# Making room for an oversized precipitate

A silica sphere in silicon at 1273 K is 1 % too wide for its hole of radius $a$, and elastic energy $E$ is stored. The crystal can make room by emitting silicon atoms as interstitials, or by pushing out one disc of atoms bounded by a dislocation loop no wider than the hole. Interstitials cost more when they are already abundant; $S$ is their concentration relative to equilibrium.

The curves come from an isotropic elastic model with an assumed misfit and a rough estimate of the loop's line energy. Both costs are to be set against the black curve, the elastic energy released.

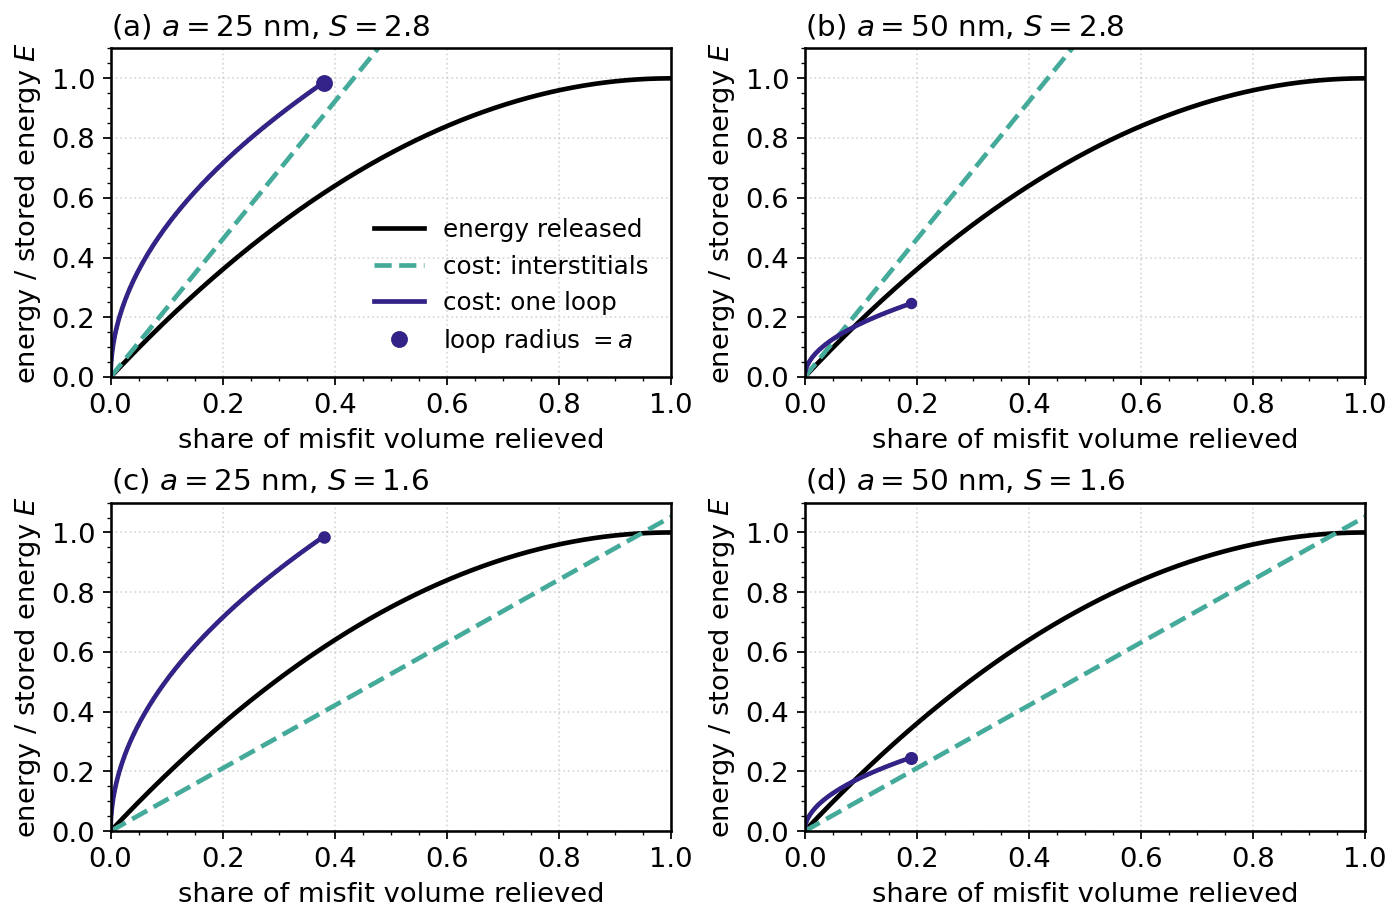

**Each route may be used alone, to any extent drawn, with $S$ held fixed. Which choice gives the lowest final free energy in each panel?**

| | (a) | (b) | (c) | (d) |
|---|---|---|---|---|
| **A** | interstitials | loop | interstitials | interstitials |
| **B** | neither | neither | interstitials | interstitials |
| **C** | neither | loop | interstitials | interstitials |
| **D** | neither | loop | interstitials | loop |

## Answer: C

A route pays where its cost lies below the black curve, and the best end point is where that vertical gap is widest. Doubling $a$ leaves the dashed line in place, because the number of atoms to emit and the stored energy both grow as $a^3$. The cost of a loop with radius $a$ grows only as $a$, so relative to $E$ it falls by a factor of four. Size therefore favours the loop, and a low $S$ favours interstitials.

**A fails in panel (a).** Interstitials are the cheaper route there, but the dashed line starts out steeper than the black curve. Since the black curve only flattens, emission never catches up.

**B fails in panel (b).** Small loops do lose energy, but follow the dark blue curve to its marker: it passes below the black one on the way. The early loss still matters for how the loop forms. Near a share of 0.02, cost exceeds release by about $0.04E$. With $E\approx38$ keV for this sphere, that is a barrier of about 1.5 keV, while $kT$ is 0.11 eV. Heat alone will not create such a loop, even though the finished one lowers the energy.

**D fails in panel (d).** The loop pays here as well, but compare the two costs directly below and at its marker. For the same relief, interstitials cost about $0.20E$ and the loop about $0.25E$. Emission can also continue beyond the marker, to where the gap between the black and dashed curves is widest.